## Where in the depletion barrier does a trap help two-step tunnelling most?

I am modelling an n-Ge contact under NiGe at 300 K. I suppose that implantation has left localised defect levels in the depletion layer. An electron can then cross the barrier directly, or hop from the metal to a defect and from there into the bulk (or the reverse). Both hops are elastic, at the energy of the bulk conduction-band edge.

Which trap position, and which trap depth below the local band edge, gives the largest two-step rate? How does that rate scale compared with direct tunnelling? For numbers I take a donor density of 10¹⁹ cm⁻³, an assumed band bending of 0.5 eV and an assumed tunnelling mass of 0.12 $m_e$. I would like to see the answer derived in two independent ways.

---

## Answer

With equal prefactors for the two hops, the best trap sits at

$$x_t=W\left(1-\frac{1}{\sqrt2}\right),$$

measured from the metal. Its level lies $E_b/2$ below the local conduction-band edge. The two-step rate scales as $\exp[-E_b/(2E_{00})]$, which is half the direct exponent.

### Conventions

The metal surface is at $x=0$ and the depletion layer ends at $x=W$. Energies are measured from the bulk conduction-band edge, $E_b$ is the band bending, and $q>0$ is the elementary charge. The motion is one-dimensional, normal to the interface, with a single mass $m$. The permittivity is $\varepsilon=\varepsilon_r\varepsilon_0$.

For a uniform density $N$ of ionised donors and no mobile charge in the layer, Poisson's equation for the electron's potential energy is $V''=q^2N/\varepsilon$. With $V(W)=V'(W)=0$ this gives

$$V(x)=\frac{q^2N}{2\varepsilon}(W-x)^2=E_b\left(1-\frac{x}{W}\right)^2,\qquad W=\sqrt{\frac{2\varepsilon E_b}{q^2N}}.$$

I also define

$$E_{00}=\frac{q\hbar}{2}\sqrt{\frac{N}{m\varepsilon}},\qquad S=\frac{E_b}{E_{00}}.$$

A trap at $x_t$ whose level is aligned with the bulk edge has the depth

$$E_t=V(x_t)=E_b\left(1-\frac{x_t}{W}\right)^2$$

below the local band edge. Position and depth are therefore one variable, and I write $v=E_t/E_b$ with $0<v<1$.

"At the bulk edge" means the limit from above: the level lies slightly inside the bulk band, and its distance from the edge tends to zero in the exponents.

## Derivation 1: WKB exponents and a rate equation

**Step 1: the tunnelling exponents.** At zero energy the decay constant in the barrier is

$$\kappa(x)=\frac{\sqrt{2mV(x)}}{\hbar}=\frac{\sqrt{2mE_b}}{\hbar}\left(1-\frac{x}{W}\right).$$

The WKB exponent for the whole barrier is

$$2\int_0^W\kappa\,dx=\frac{\sqrt{2mE_b}}{\hbar}\,W=\frac{2E_b}{q\hbar}\sqrt{\frac{m\varepsilon}{N}}=\frac{E_b}{E_{00}}=S.$$

The part between the metal and the trap is

$$2\int_0^{x_t}\kappa\,dx=S\left[1-\left(1-\frac{x_t}{W}\right)^2\right]=S(1-v).$$

The remainder, between the trap and the bulk, is $Sv$. With the same attempt rate $\nu$ for both hops, the exchange rates are

$$c_m=\nu e^{-S(1-v)},\qquad c_s=\nu e^{-Sv}.$$

**Step 2: the steady current through one trap.** Let $f$ be the occupation of the level, and $f_m$, $f_s$ the occupations of metal and bulk states at the same energy. The metal fills the level at the rate $c_mf_m(1-f)$ and empties it at the rate $c_mf(1-f_m)$. The difference is $c_m(f_m-f)$. The bulk contributes in the same way, so

$$\frac{df}{dt}=c_m(f_m-f)+c_s(f_s-f).$$

Setting this to zero gives

$$f=\frac{c_mf_m+c_sf_s}{c_m+c_s}.$$

The net flow from metal to bulk is then

$$c_m(f_m-f)=r\,(f_m-f_s),\qquad r=\frac{c_mc_s}{c_m+c_s}.$$

The two hops act like resistors in series.

**Step 3: the maximum.** The product $c_mc_s=\nu^2e^{-S}$ does not depend on the trap position. The sum is

$$c_m+c_s=2\nu e^{-S/2}\cosh\left[S\left(v-\tfrac12\right)\right].$$

Hence

$$r=\frac{\nu}{2}\,\frac{e^{-S/2}}{\cosh[S(v-\frac12)]},\qquad \frac{d\ln r}{dv}=-S\tanh\left[S\left(v-\tfrac12\right)\right].$$

The derivative is positive for $v<1/2$ and negative for $v>1/2$, so $v=1/2$ is the unique maximum. There $c_m=c_s$, and

$$1-\frac{x_t}{W}=\frac1{\sqrt2},\qquad E_t=\frac{E_b}{2},\qquad r_{\max}=\frac{\nu}{2}\exp\left(-\frac{E_b}{2E_{00}}\right).$$

The trap lies nearer to the metal than the middle of the layer, because the barrier is higher there and each nanometre costs more exponent. The optimum halves the integral of $\kappa$, not the distance.

## Derivation 2: wave equation and resonant transmission

This route uses neither WKB nor a rate equation. It solves the Schrödinger equation in the barrier and treats the passage through the trap as one coherent scattering event.

**Step 1: the barrier as half an oscillator.** Put $y=W-x$ and $\omega=\sqrt{q^2N/(m\varepsilon)}$. Then $V=\frac12m\omega^2y^2$ and $E_{00}=\hbar\omega/2$. With $\eta=y\sqrt{m\omega/\hbar}$ the potential is $V=E_{00}\eta^2$, and the wave equation at zero energy becomes

$$\frac{d^2\psi}{d\eta^2}=\eta^2\psi.$$

Two independent solutions are

$$\sqrt\eta\,K_{1/4}(\eta^2/2)\quad\text{and}\quad\sqrt\eta\,I_{1/4}(\eta^2/2),$$

with modified Bessel functions. The first decays towards the metal and is the tail of a bulk state. The second decays towards the bulk and vanishes at $\eta=0$. It is the tail of a metal state when the bulk is decoupled by a wall at the depletion edge. The metal surface is at $\eta^2=S$.

**Step 2: the level widths.** For a short-range trap, the golden rule makes each width proportional to the squared tail at the trap. For large $z$,

$$K_{1/4}(z)^2\to\frac{\pi}{2z}e^{-2z},\qquad I_{1/4}(z)^2\to\frac{1}{2\pi z}e^{2z}.$$

Put $z=\eta^2/2$ and normalise the metal tail to one at the metal surface. For $\eta^2\gg1$ and $S\gg1$ the widths are

$$\Gamma_s=\frac{A_s}{\eta}e^{-\eta^2},\qquad \Gamma_m=\frac{A_m}{\eta}e^{-(S-\eta^2)}.$$

The constants $A_s$ and $A_m$ hold the densities of states and the trap strength, taken as independent of position. The equal-prefactor premise is $A_s=A_m=A$. The factor $1/\eta$ is common to both widths.

**Step 3: coherent passage.** For an isolated level at energy $E_0$, with widths that are constant across the resonance, the Breit–Wigner formula gives the transmission

$$\mathcal T(E)=\frac{\Gamma_m\Gamma_s}{(E-E_0)^2+(\Gamma_m+\Gamma_s)^2/4}.$$

Let the resonance be narrow compared with its distance from the bulk edge, and let $f_m$ and $f_s$ be constant across it. The Landauer formula for one spin then gives the particle flow

$$\frac{f_m-f_s}{2\pi\hbar}\int\mathcal T\,dE=J\,(f_m-f_s),\qquad J=\frac1\hbar\,\frac{\Gamma_m\Gamma_s}{\Gamma_m+\Gamma_s}.$$

**Step 4: balance and maximum.** The inequality between arithmetic and geometric means gives

$$J\le\frac{\sqrt{\Gamma_m\Gamma_s}}{2\hbar}=\frac{A}{2\hbar\eta}\,e^{-S/2},$$

with equality when $\Gamma_m=\Gamma_s$. The common factor $1/\eta$ cancels from this balance, which leaves $\eta^2=S-\eta^2$, or $\eta^2=S/2$. Since $\eta^2=E_t/E_{00}$, this is again $E_t=E_b/2$ and $x_t=W(1-1/\sqrt2)$, with the exponential factor $e^{-S/2}$.

The bound itself contains $1/\eta$, so the maximum of $J$ needs one more line. Write $\eta^2=S/2+\delta$. Then

$$J=\frac{A}{2\hbar\eta}\,\frac{e^{-S/2}}{\cosh\delta},\qquad \frac{d\ln J}{d\delta}=-\frac{1}{S+2\delta}-\tanh\delta.$$

The zero lies at $\delta\to-1/S$ for large $S$. The depth of the best trap is therefore $E_b/2-E_{00}^2/E_b$ to this order. Relative to $E_b$ the shift is $-1/S^2$, which vanishes as $S$ grows. Balance point and maximum thus coincide in the limit in which the exponential governs the rate.

## Numbers for the n-Ge model

The static dielectric constant of Ge is 16.2 (compiled value, Ioffe Institute). With your density, band bending and mass this gives:

- depletion width $W=$ 9.46 nm
- $E_{00}=$ 42.1 meV, so $S=$ 11.9
- best trap position $x_t=$ 2.77 nm from the metal
- best trap depth $E_b/2=$ 0.250 eV

The gap of Ge is 0.66 eV (compiled value, Wing 2021). It exceeds $E_b$, so the tunnelling energy lies inside the local gap throughout the layer.

The table uses the formulas of Derivation 1 for three aligned traps.

| $E_t/E_b$ | $x_t$ (nm) | exponent, metal side | exponent, bulk side | $r/r_{\max}$ |
|---|---|---|---|---|
| 1/4 | 4.73 | 8.91 | 2.97 | 0.102 |
| 1/2 | 2.77 | 5.94 | 5.94 | 1 |
| 3/4 | 1.27 | 2.97 | 8.91 | 0.102 |

The first and last traps have equal rates, since the rate is symmetric in depth about $E_b/2$. It is not symmetric in position about the middle of the layer.

**How sharp is the optimum?** Since $S(v-\frac12)=(E_t-E_b/2)/E_{00}$, the rate falls to half its maximum when the depth differs from $E_b/2$ by $E_{00}\ln(2+\sqrt3)$. In the model this is 55.5 meV on either side.

**Compared with direct tunnelling.** If the direct path has the rate $\nu e^{-S}$ with the same $\nu$, one optimal trap carries $\frac12e^{S/2}$ times as much. This ratio exceeds one when $S>2\ln2$. Here it is 189.

How does the two-step rate depend on where the trap sits? The plot shows $c_m$, $c_s$ and $r$ from Derivation 1, in units of $\nu$, for aligned traps across the depletion layer, with $N=$ 10¹⁹ cm⁻³, $E_b=$ 0.5 eV, $m=$ 0.12 $m_e$ and $\varepsilon_r=$ 16.2 held fixed. The rate $r$ follows the slower hop, peaks where the two hop rates cross, and falls to about the direct rate at either edge of the layer.

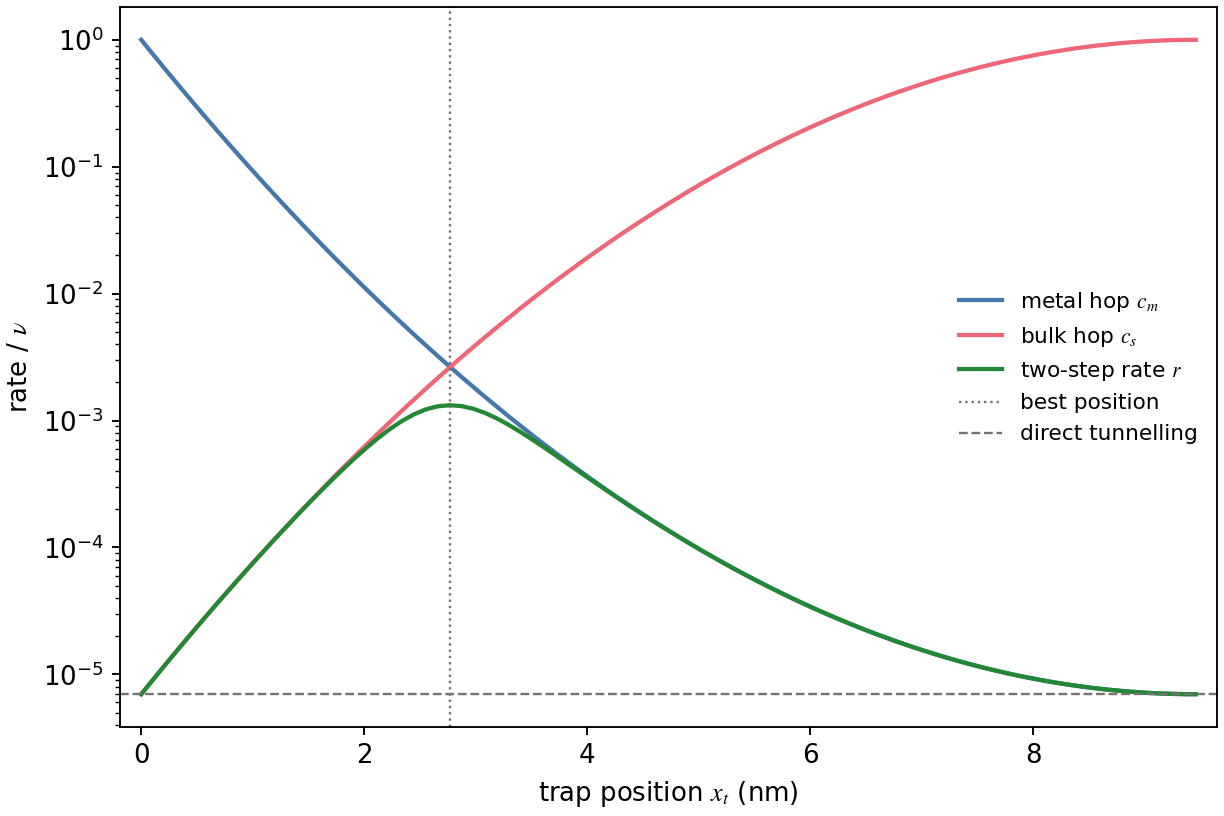

**Compared with heavier doping.** At fixed $E_b$ and $m$, $E_{00}\propto\sqrt N$. The optimal two-step exponent at density $N$ therefore equals the direct exponent at density $4N$.

**Two checks from the wave route.** Keeping the full Bessel functions in both widths, with the same $A$, puts the balance at $E_t/E_b=$ 0.4958 for this $S$. Solving the maximum condition of Derivation 2, with its large-argument widths, puts the best depth 3.61 meV below $E_b/2$.

## What each route assumes

**Both routes** take a uniform donor density, a parabolic barrier without an image-force correction, one mass and one-dimensional motion. The trap's own charge does not alter $V(x)$. Each path uses one isolated level, and both hops are elastic at the bulk edge.

**Derivation 1** further assumes:

- WKB exponents with an attempt rate $\nu$ that does not depend on position
- a single non-degenerate level described by its mean occupation, so the two hops are sequential and carry no phase relation

**Derivation 2** further assumes:

- a short-range trap, weakly coupled to both sides
- phase coherence during the passage and no interaction between electrons on the level
- a resonance narrow enough for constant widths and occupations, and $\eta^2$ and $S$ large enough for the limiting forms of the Bessel functions

**The equal-prefactor premise** enters both. To see what it does, let the attempt rates in Derivation 1 be $\nu_m$ and $\nu_s$. The product $c_mc_s=\nu_m\nu_se^{-S}$ is still independent of position, so the maximum still requires $c_m=c_s$. This now gives

$$E_t=\frac{E_b}{2}+\frac{E_{00}}{2}\ln\frac{\nu_s}{\nu_m},\qquad r_{\max}=\frac{\sqrt{\nu_m\nu_s}}{2}\,e^{-S/2},$$

provided that $|\ln(\nu_s/\nu_m)|<S$, so that the trap lies inside the layer. For an assumed ratio $\nu_s/\nu_m=$ 10 the best depth rises by 48.5 meV. Unequal prefactors move the best trap, while the factor $\exp[-E_b/(2E_{00})]$ stays.